Levels of the sℓ configuration and the Houston relation

1. Premises and conventions

A1. Configuration. A fixed nucleus of charge Ze binds a core of closed subshells and two outer electrons. One outer electron is in a subshell ns, the other in a subshell n′ℓ with ℓ ≥ 1.

A2. Orbitals. All orbitals are orthonormal bound eigenfunctions of one central, spin-independent potential energy U(r), with dU/dr > 0. The outer orbitals are

  u = f_s(r) Y_00(Ω)/r,
  φ_m = f_ℓ(r) Y_ℓm(Ω)/r,  m = −ℓ, …, ℓ.

The radial functions are real, with ∫f_s² dr = ∫f_ℓ² dr = 1. They are the same for every state of the configuration.

A3. Hamiltonian. With κ = e²/(4πε₀),

  H = Σ_i [−(ħ²/2mₑ)∇_i² − Zκ/r_i + ξ(r_i) L_i·s_i] + Σ_(i<j) κ/r_ij,  (1)

  ξ(r) = [ħ²/(2mₑ²c²r)] dU/dr.

Here L_i and s_i are the orbital and spin angular momenta of electron i. H contains no two-electron magnetic term, no nuclear moment and no external field.

A4. State space. H is diagonalised in the space spanned by the Slater determinants of this one configuration. Matrix elements to other configurations are dropped. No condition is put on the ratio of the Coulomb and spin-orbit terms within the configuration.

Conventions. Angular momenta are in units of ħ, so ξ is an energy. The spherical harmonics are orthonormal, with Y_00 = 1/√(4π). The spin functions are χ_σ, with σ = ↑ or ↓ for the projections +½ and −½. Ladder operators follow the Condon–Shortley convention,

  j_± |j, m⟩ = √[j(j+1) − m(m±1)] |j, m±1⟩.  (2)

The symbols ¹L(J) and ³L(J) denote singlet and triplet states of orbital angular momentum ℓ and total angular momentum J. For ℓ = 1 they are written ¹P₁ and ³P₀, ³P₁, ³P₂.

2. Reduction to two electrons

All determinants of the configuration share the core. By the Slater–Condon rules the matrix of H is then the sum of three parts:

(a) the energy of the core, times the unit matrix;
(b) a one-electron operator acting on each outer electron, made of its kinetic energy, the nuclear attraction, the direct and exchange potentials of the core, and its spin-orbit term;
(c) the repulsion κ/r₁₂ of the two outer electrons.

The spin-orbit term adds nothing to (a). Its diagonal element in an orbital with projections m and σ is proportional to mσ, and this sums to zero over a closed subshell.

A closed subshell is mapped onto itself by a rotation of space and, separately, by a rotation of spin. The direct and exchange potentials of the core therefore commute with the orbital and with the spin angular momentum of an outer electron. So do the kinetic energy and the nuclear attraction. By Schur's lemma each of these operators is a multiple of the unit matrix within ns and within n′ℓ, and it does not connect the two subshells. Every state has one electron in each, so these operators shift all states by the same amount.

What remains to be diagonalised is

  κ/r₁₂ + ξ(r₁) L₁·s₁ + ξ(r₂) L₂·s₂,  (3)

where 1 and 2 label the outer electrons. An orthonormal antisymmetric basis is

  |m, σ, τ⟩ = (1/√2) [φ_m(1)χ_σ(1) u(2)χ_τ(2) − u(1)χ_τ(1) φ_m(2)χ_σ(2)].  (4)

The first spin label σ belongs to the ℓ orbital, the second label τ to the s orbital. There are (2ℓ+1)·2·2 = 4(2ℓ+1) basis states.

Let O be an operator that is symmetric in the two electrons. Its matrix element between two states (4) has four terms. They are equal in pairs under the relabelling 1 ↔ 2, which cancels the factor ½ from the normalisation:

  ⟨m′, σ′, τ′|O|m, σ, τ⟩ = ⟨φ_m′χ_σ′ ; uχ_τ′|O|φ_mχ_σ ; uχ_τ⟩
    − ⟨φ_m′χ_σ′ ; uχ_τ′|O|uχ_τ ; φ_mχ_σ⟩.  (5)

On the right, electron 1 stands before the semicolon and electron 2 after it.

3. The Coulomb repulsion

The repulsion does not act on spin, so the spin overlaps in (5) are Kronecker symbols:

  ⟨m′, σ′, τ′|κ/r₁₂|m, σ, τ⟩ = D_m′m δ_σ′σ δ_τ′τ − K_m′m δ_σ′τ δ_τ′σ.  (6)

The direct and exchange integrals are

  D_m′m = ∫∫ φ_m′*(1) u*(2) (κ/r₁₂) φ_m(1) u(2) d³r₁ d³r₂,
  K_m′m = ∫∫ φ_m′*(1) u*(2) (κ/r₁₂) u(1) φ_m(2) d³r₁ d³r₂.

Insert the multipole expansion, with r_< and r_> the smaller and the larger of r₁ and r₂:

  1/r₁₂ = Σ_k Σ_q [4π/(2k+1)] [r_<^k / r_>^(k+1)] Y_kq(Ω₁) Y_kq*(Ω₂).  (7)

Direct integral. The integral over Ω₂ is

  ∫ |Y_00|² Y_kq* dΩ₂ = δ_k0 δ_q0/√(4π).

It selects k = 0. The integral over Ω₁ is then

  ∫ Y_ℓm′* Y_00 Y_ℓm dΩ₁ = δ_m′m/√(4π).

The product of the two cancels the factor 4π in (7). Hence D_m′m = F⁰ δ_m′m, with the Slater integral

  F⁰ = κ ∫∫ f_ℓ(r₁)² f_s(r₂)² (1/r_>) dr₁ dr₂.

Exchange integral. Since Y_00 is a constant, both angular integrals reduce to orthonormality:

  ∫ Y_ℓm′* Y_kq Y_00 dΩ₁ = δ_kℓ δ_qm′/√(4π),
  ∫ Y_00 Y_kq* Y_ℓm dΩ₂ = δ_kℓ δ_qm/√(4π).

They select k = ℓ and q = m = m′. With the factor 4π/(2ℓ+1) from (7), K_m′m = G δ_m′m, where

  G = G^ℓ/(2ℓ+1),
  G^ℓ = κ ∫∫ ρ(r₁) ρ(r₂) [r_<^ℓ / r_>^(ℓ+1)] dr₁ dr₂,  (8)

and ρ = f_s f_ℓ. The superscript of the Slater integral G^ℓ is an index.

Sign of G. Write the kernel as an integral:

  r_<^ℓ / r_>^(ℓ+1) = (2ℓ+1) (r₁r₂)^ℓ ∫ t^(−2ℓ−2) dt,  t from r_> to ∞.

The condition t > r_> means r₁ < t and r₂ < t. Doing the integrals over r₁ and r₂ first gives two equal factors:

  G = κ ∫₀^∞ t^(−2ℓ−2) Q(t)² dt,  Q(t) = ∫₀^t r^ℓ ρ(r) dr.

The radial eigenfunctions have isolated zeros, so ρ and Q do not vanish identically. Therefore G > 0.

Operator form. Define the spin exchange operator Π by

  Π |m, σ, τ⟩ = |m, τ, σ⟩.

Its matrix elements are δ_m′m δ_σ′τ δ_τ′σ. Within the configuration, (6) therefore reads

  κ/r₁₂ = F⁰ − GΠ.  (9)

The three triplet spin states are symmetric in σ and τ, so Π = +1 on them. The singlet is antisymmetric, so Π = −1 on it. The repulsion puts the triplet at F⁰ − G and the singlet at F⁰ + G, higher by 2G.

4. The spin-orbit term

Take O = ξ(r₁) L₁·s₁ + ξ(r₂) L₂·s₂ in (5). Each part of O acts on one electron and leaves an overlap integral for the other.

In the second term of (5) that overlap is ⟨u|φ_m⟩ or ⟨φ_m′|u⟩. Both vanish, so the second term is zero.

In the first term of (5) the part for electron 2 vanishes, because the orbital angular momentum annihilates u. The part for electron 1 factorises into a radial and a spin-angular integral:

  ⟨m′, σ′, τ′|O|m, σ, τ⟩ = ζ ⟨m′, σ′|L·s|m, σ⟩ δ_τ′τ,

  ζ = ∫ f_ℓ(r)² ξ(r) dr.  (10)

Here L acts on the label m and s on the label σ. Let s′ be the spin that acts on τ. The s orbital carries no orbital angular momentum, so L is also the total orbital angular momentum. By A2 and A3, ξ > 0, and so ζ > 0.

Collect F⁰ and the constants of section 2 into one energy E₀. Within the configuration,

  H = E₀ − GΠ + ζ L·s.  (11)

From here on, energies are measured from E₀.

5. Symmetry and the list of levels

Put S = s + s′ and J = L + S. The operator Π commutes with L, on which it does not act, and with S, which is symmetric in the two spins. The operator L·s commutes with L + s and with s′. Both therefore commute with J.

It follows that H does not connect different values of J or of its projection M. Since H commutes with J_±, its matrix for given J is the same for every M. Each J may thus be treated at any convenient M.

The allowed J follow from the addition of angular momenta, in either of two orders.

LS order. Couple s and s′ first.
  S = 0 gives J = ℓ.
  S = 1 gives J = ℓ−1, ℓ, ℓ+1.
These states diagonalise Π.

jj order. Couple L and s first, to j = ℓ ± ½, and then add s′.
  j = ℓ+½ gives J = ℓ, ℓ+1.
  j = ℓ−½ gives J = ℓ−1, ℓ.
These states diagonalise L·s. Squaring L + s gives

  L·s = ½ [j(j+1) − ℓ(ℓ+1) − ¾],

so that

  L·s = ℓ/2 for j = ℓ+½,
  L·s = −(ℓ+1)/2 for j = ℓ−½.  (12)

In both orders J = ℓ+1 and J = ℓ−1 occur once and J = ℓ occurs twice. The number of states is

  (2ℓ+3) + 2(2ℓ+1) + (2ℓ−1) = 4(2ℓ+1),

which exhausts the basis (4). There are four levels. Call them

  E₁: J = ℓ−1,
  E₂: the lower level with J = ℓ,
  E₃: J = ℓ+1,
  E₄: the upper level with J = ℓ.

Section 8 proves that this numbering is the order of increasing energy.

6. The levels J = ℓ+1 and J = ℓ−1

A multiplet whose J occurs once is the same in both coupling orders. It is therefore an eigenstate of Π and of L·s together.

The multiplet J = ℓ+1 has S = 1 and j = ℓ+½. The multiplet J = ℓ−1 has S = 1 and j = ℓ−½. Insert Π = +1 and (12) into (11):

  E₃ = −G + ℓζ/2,  (13)
  E₁ = −G − (ℓ+1)ζ/2.  (14)

Both are pure triplets for every ratio ζ/G.

7. The two levels J = ℓ

Basis. Work at M = ℓ. Three states (4) have this projection:

  |α⟩ = |ℓ−1, ↑, ↑⟩,  |β⟩ = |ℓ, ↑, ↓⟩,  |γ⟩ = |ℓ, ↓, ↑⟩.

The operator Π leaves |α⟩ unchanged and interchanges |β⟩ and |γ⟩. Define

  |+⟩ = (|β⟩ + |γ⟩)/√2,  |−⟩ = (|β⟩ − |γ⟩)/√2.

Then |α⟩ and |+⟩ are triplet states and |−⟩ is the singlet. The singlet has J = ℓ, so

  |¹L(ℓ)⟩ = |−⟩.  (15)

The state |ℓ, ↑, ↑⟩ has M = ℓ+1 and hence J = ℓ+1. Lower it with J₋ = L₋ + s₋ + s′₋, using (2):

  J₋ |ℓ, ↑, ↑⟩ = √(2ℓ) |α⟩ + |γ⟩ + |β⟩ = √2 (√ℓ |α⟩ + |+⟩).

After normalisation,

  |³L(ℓ+1)⟩ = (√ℓ |α⟩ + |+⟩)/√(ℓ+1).

The triplet states with M = ℓ have J = ℓ+1 or J = ℓ. The combination orthogonal to the last one is therefore

  |³L(ℓ)⟩ = (√ℓ |+⟩ − |α⟩)/√(ℓ+1).  (16)

Equations (15) and (16) fix the phases of the two J = ℓ states.

Action of L·s. Write

  L·s = L_z s_z + ½ (L₊s₋ + L₋s₊).

By (2), the element of L₊ from m = ℓ−1 to m = ℓ is √(2ℓ), and L₊ annihilates m = ℓ. Hence

  L·s |α⟩ = [(ℓ−1)/2] |α⟩ + [√(2ℓ)/2] |γ⟩,
  L·s |β⟩ = (ℓ/2) |β⟩,
  L·s |γ⟩ = −(ℓ/2) |γ⟩ + [√(2ℓ)/2] |α⟩.

In the basis |α⟩, |+⟩, |−⟩ the matrix is real and symmetric, with elements

  ⟨α|L·s|α⟩ = (ℓ−1)/2,
  ⟨+|L·s|+⟩ = ⟨−|L·s|−⟩ = ½ (ℓ/2 − ℓ/2) = 0,
  ⟨+|L·s|−⟩ = ½ (ℓ/2 + ℓ/2) = ℓ/2,
  ⟨α|L·s|+⟩ = (√ℓ)/2,
  ⟨α|L·s|−⟩ = −(√ℓ)/2.

Combine them according to (15) and (16), and abbreviate λ = √[ℓ(ℓ+1)]:

  ⟨¹L(ℓ)|L·s|¹L(ℓ)⟩ = 0,
  ⟨³L(ℓ)|L·s|³L(ℓ)⟩ = [(ℓ−1)/2 − 2·√ℓ·(√ℓ)/2]/(ℓ+1) = −½,
  ⟨³L(ℓ)|L·s|¹L(ℓ)⟩ = [√ℓ·ℓ/2 + (√ℓ)/2]/√(ℓ+1) = λ/2.

The element between different J vanishes, as section 5 requires:

  ⟨³L(ℓ+1)|L·s|¹L(ℓ)⟩ = (−ℓ/2 + ℓ/2)/√(ℓ+1) = 0.

Energy matrix. Add −GΠ, which is +G on the singlet and −G on the triplet. In the order ¹L(ℓ), ³L(ℓ), and written row by row,

  H(J = ℓ) = [ [G, λζ/2], [λζ/2, −G − ζ/2] ].  (17)

Its characteristic polynomial is

  p(E) = (E − G)(E + G + ζ/2) − ℓ(ℓ+1)ζ²/4 = (E − E₂)(E − E₄).  (18)

Eigenvalues. Put Δ = G + ζ/4. The first product in (18) is (E + ζ/4 − Δ)(E + ζ/4 + Δ), so

  p(E) = (E + ζ/4)² − Δ² − ℓ(ℓ+1)ζ²/4.

The roots are

  E₄ = −ζ/4 + W,  E₂ = −ζ/4 − W,
  W = √[(G + ζ/4)² + ℓ(ℓ+1)ζ²/4].  (19)

Equations (13), (14) and (19) are the four levels of the configuration.

Eigenvectors. Define an angle θ between 0 and π/4 by

  cos 2θ = Δ/W,  sin 2θ = λζ/(2W).  (20)

The matrix (17) is then −ζ/4 times the unit matrix plus

  W [ [cos 2θ, sin 2θ], [sin 2θ, −cos 2θ] ].

By the addition theorems, the matrix in brackets maps (cos θ, sin θ) onto itself and (−sin θ, cos θ) onto its negative. Hence

  |E₄⟩ = cos θ |¹L(ℓ)⟩ + sin θ |³L(ℓ)⟩,
  |E₂⟩ = −sin θ |¹L(ℓ)⟩ + cos θ |³L(ℓ)⟩.  (21)

From (20), tan 2θ = 2λζ/(4G + ζ). This rises with ζ/G from 0 towards 2λ. At the upper end cos 2θ = 1/√(1 + 4λ²) = 1/(2ℓ+1). For positive G and ζ, therefore,

  0 < sin²θ < ℓ/(2ℓ+1) < ½.

The upper level is more than half singlet and the lower level more than half triplet. This justifies labelling E₄ as ¹L(ℓ) and E₂ as ³L(ℓ) at every ratio ζ/G.

Trace check. Weight each level by 2J+1 and use E₂ + E₄ = −ζ/2:

  (2ℓ−1)E₁ + (2ℓ+3)E₃ + (2ℓ+1)(E₂ + E₄)
  = −2(2ℓ+1)G + (ζ/2) [−(2ℓ−1)(ℓ+1) + (2ℓ+3)ℓ − (2ℓ+1)]
  = −2(2ℓ+1)G.

This equals the trace of −GΠ + ζ L·s, because Π has trace (3 − 1)(2ℓ+1) and L·s has trace zero. The centre of gravity of the configuration lies at −G/2, independent of ζ.

8. The Houston relation

Four levels have three independent intervals, and these depend on the two parameters G and ζ. To eliminate the parameters, evaluate the polynomial (18) at the two levels that are not its roots.

At E₃, equation (13) gives E₃ − G = ℓζ/2 − 2G and E₃ + G + ζ/2 = (ℓ+1)ζ/2. Hence

  p(E₃) = (ℓζ/2 − 2G)(ℓ+1)ζ/2 − ℓ(ℓ+1)ζ²/4 = −(ℓ+1)Gζ.

At E₁, equation (14) gives E₁ − G = −[2G + (ℓ+1)ζ/2] and E₁ + G + ζ/2 = −ℓζ/2. Hence

  p(E₁) = [2G + (ℓ+1)ζ/2] ℓζ/2 − ℓ(ℓ+1)ζ²/4 = ℓGζ.

The terms in ζ² cancel in both cases. With the factorised form of (18), the two results read

  (E₄ − E₃)(E₃ − E₂) = (ℓ+1) Gζ,  (22)
  (E₄ − E₁)(E₂ − E₁) = ℓ Gζ.  (23)

Order of the levels. Since Gζ > 0, p(E₃) is negative, so E₃ lies between the roots E₂ and E₄. Likewise p(E₁) is positive, so E₁ lies outside the interval between the roots. By (13) and (14), E₁ < E₃, so E₁ lies below that interval. Thus

  E₁ < E₂ < E₃ < E₄.  (24)

No two levels cross as ζ/G varies.

Elimination. The right sides of (22) and (23) contain the parameters through the same product Gζ. Dividing one equation by the other gives the Houston relation,

  (E₄ − E₃)(E₃ − E₂) = [(ℓ+1)/ℓ] (E₄ − E₁)(E₂ − E₁).  (25)

For an sp configuration, ℓ = 1, it reads

  [E(¹P₁) − E(³P₂)] [E(³P₂) − E(³P₁)] = 2 [E(¹P₁) − E(³P₀)] [E(³P₁) − E(³P₀)].  (26)

The factor is 3/2 for sd and 4/3 for sf. The relation contains no radial integral. It is built from differences, so it does not depend on the zero of energy. It is homogeneous, so it does not depend on the unit. It holds under A1–A4 for every ratio ζ/G.

9. Consequences

Denote the three successive intervals, all positive by (24), by

  x = E₂ − E₁,  y = E₃ − E₂,  z = E₄ − E₃.

Then (25) becomes

  ℓ y z = (ℓ+1) x (x + y + z).  (27)

Parameters from levels. By (13) and (14), E₃ − E₁ = (2ℓ+1)ζ/2 and E₁ + E₃ = −2G − ζ/2. By (19), E₂ + E₄ = −ζ/2. The difference of the two sums is x + z = 2G. Hence

  ζ = 2(x + y)/(2ℓ+1),  G = (x + z)/2.  (28)

Triplet interval ratio. Divide (27) by ℓxz:

  y/x = [(ℓ+1)/ℓ] [1 + (x + y)/z].  (29)

The ratio y/x therefore exceeds (ℓ+1)/ℓ for all positive G and ζ.

Singlet from the triplet. Equation (27) is linear in z, with the solution

  z = (ℓ+1) x (x + y)/[ℓy − (ℓ+1)x].  (30)

The denominator is positive by (29). The three triplet levels thus fix the position of the singlet.

Mixing from levels. Let δ = W − Δ. By (19), E₄ = G + δ and E₂ = −G − ζ/2 − δ. So δ is the amount by which each J = ℓ level is pushed away from its diagonal element in (17). It follows that

  x = ℓζ/2 − δ,  y = (ℓ+1)ζ/2 + δ,  (31)

and ℓy − (ℓ+1)x = (2ℓ+1)δ. By (20), sin²θ = (1 − cos 2θ)/2 = δ/(2W), and 2W = y + z. Therefore

  sin²θ = [ℓy − (ℓ+1)x]/[(2ℓ+1)(y + z)].  (32)

Converse. Take any four numbers that obey (24) and (25). Define ζ and G by (28); both are positive. Choose the zero of energy so that (13) holds. The definition of ζ then gives (14), and the definition of G gives E₂ + E₄ = −ζ/2.

The polynomial P(E) = (E − E₂)(E − E₄) and the characteristic polynomial p(E) of (17) now agree in their quadratic and linear terms. They differ by a constant d. Relation (25) states that

  ℓ P(E₃) + (ℓ+1) P(E₁) = 0.

By section 8, p obeys the same equation. Subtraction leaves (2ℓ+1)d = 0, so P = p, and E₂ and E₄ are the eigenvalues of (17). The order (24) and the relation (25) are therefore necessary and sufficient for four levels to be the spectrum of (11) with some E₀ and some positive G and ζ.

10. The two coupling limits

LS limit, ζ/G → 0. Expand the root in (19):

  W = Δ + ℓ(ℓ+1)ζ²/(8G) + O(ζ³/G²).

Hence

  δ = ℓ(ℓ+1)ζ²/(8G) + O(ζ³/G²).  (33)

By (20), θ → 0, and the states (21) become the pure singlet and triplet. By (31), to first order in ζ,

  x = ℓζ/2,  y = (ℓ+1)ζ/2.

Each triplet interval is ζ/2 times the larger of its two J values, which is the Landé interval rule. In (29) the term (x + y)/z tends to zero. The Houston relation then reduces to the Landé ratio y/x = (ℓ+1)/ℓ.

jj limit, G/ζ → 0. Here sin²θ → ℓ/(2ℓ+1). The states (21) become the eigenstates of L·s with J = ℓ:

  |j = ℓ+½⟩ = [√(ℓ+1) |¹L(ℓ)⟩ + √ℓ |³L(ℓ)⟩]/√(2ℓ+1),
  |j = ℓ−½⟩ = [−√ℓ |¹L(ℓ)⟩ + √(ℓ+1) |³L(ℓ)⟩]/√(2ℓ+1).

Since 1 + 4ℓ(ℓ+1) = (2ℓ+1)², the square of the root in (19) is

  W² = (2ℓ+1)²ζ²/16 + Gζ/2 + G²,

and so W = (2ℓ+1)ζ/4 + G/(2ℓ+1) + O(G²/ζ). To first order in G,

  E₄ = ℓζ/2 + G/(2ℓ+1),
  E₂ = −(ℓ+1)ζ/2 − G/(2ℓ+1).

With (13) and (14), the levels form two pairs. The pair E₃, E₄ belongs to j = ℓ+½ and the pair E₁, E₂ to j = ℓ−½. Their splittings are, to the same order,

  z = 2(ℓ+1)G/(2ℓ+1),  x = 2ℓG/(2ℓ+1).

In (27) the ratio y/(x + y + z) tends to 1. The Houston relation then reduces to z/x = (ℓ+1)/ℓ, a rule for the splittings of the two pairs.

The level E₃ leaves the triplet of the LS limit and rises to join E₄ in the upper pair of the jj limit, while E₂ parts from E₁ and returns to it, with no crossing on the way. The figure shows the four levels (13), (14) and (19) for ℓ = 1, in units of G + ζ, against ζ/(G + ζ), which runs from 0 in the LS limit to 1 in the jj limit. The vertical line at 0.25 marks the assumed parameters of the silicon model in section 11.

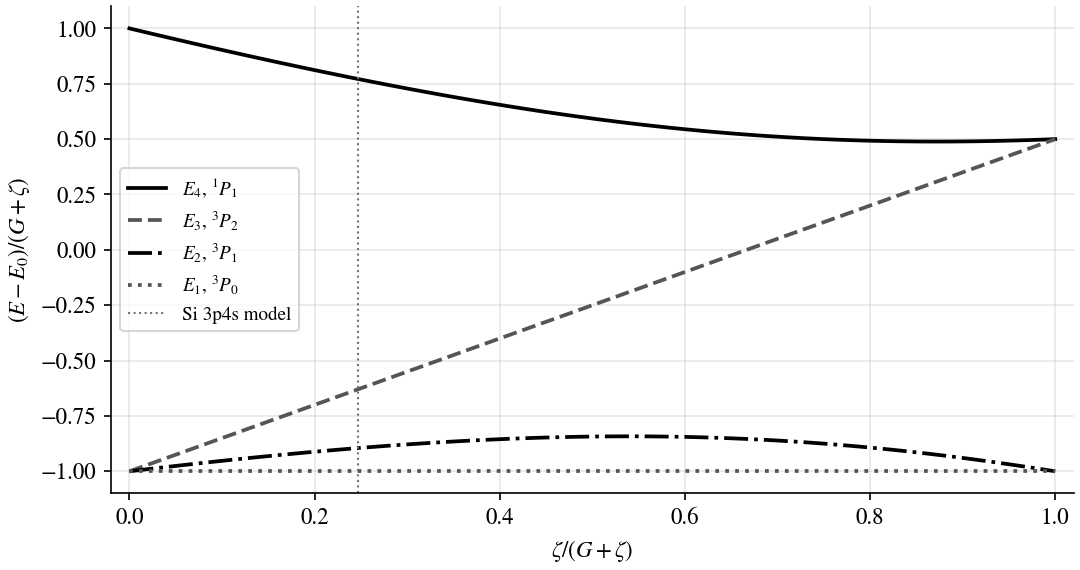

11. Illustration: a model of Si 3p4s

The configuration 1s²2s²2p⁶3s²3p4s of the free silicon atom has the form A1, with ℓ = 1 and the 4s electron as the s electron. Energies are quoted as wavenumbers E/(hc).

Take the assumed model parameters G = 550 cm⁻¹ and ζ = 180 cm⁻¹. All values below belong to this model and are not measured levels of silicon. By (8) the Slater integral is G¹ = 3G = 1650.0 cm⁻¹.

The entries of (19) and (20) are

  Δ = G + ζ/4 = 595.00 cm⁻¹,
  λζ/2 = ζ/√2 = 127.28 cm⁻¹,
  W = 608.46 cm⁻¹.

Equations (13), (14) and (19) give the levels, in cm⁻¹ from E₀:

  ³P₀: E₁ = −G − ζ = -730.00
  ³P₁: E₂ = −ζ/4 − W = -653.46
  ³P₂: E₃ = −G + ζ/2 = -460.00
  ¹P₁: E₄ = −ζ/4 + W = 563.46

Numerical diagonalisation of (11) in the 12 states (4) gives the same four values, with multiplicities 1, 3, 5 and 3. The intervals are

  x = 76.54 cm⁻¹,  y = 193.46 cm⁻¹,  z = 1023.46 cm⁻¹.

The two J = 1 levels are each displaced by δ = 13.46 cm⁻¹. The leading term of (33), ζ²/(4G), gives the larger value 14.73 cm⁻¹. By (32), the singlet weight in the level labelled ³P₁ is sin²θ = 1.11 %. The displacement raises the triplet interval ratio from the Landé value 2 to y/x = 2.53.

The two sides of the Houston relation (26) are

  y z = 1.980 × 10⁵ cm⁻²,
  2x(x + y + z) = 1.980 × 10⁵ cm⁻².

Both equal 2Gζ, as (22) and (23) require. Finally, (30) locates the singlet from the two triplet intervals:

  z = 2x(x + y)/(y − 2x) = 1023.46 cm⁻¹.

This places ¹P₁ at 1293.46 cm⁻¹ above ³P₀, equal to E₄ − E₁ from the list of levels.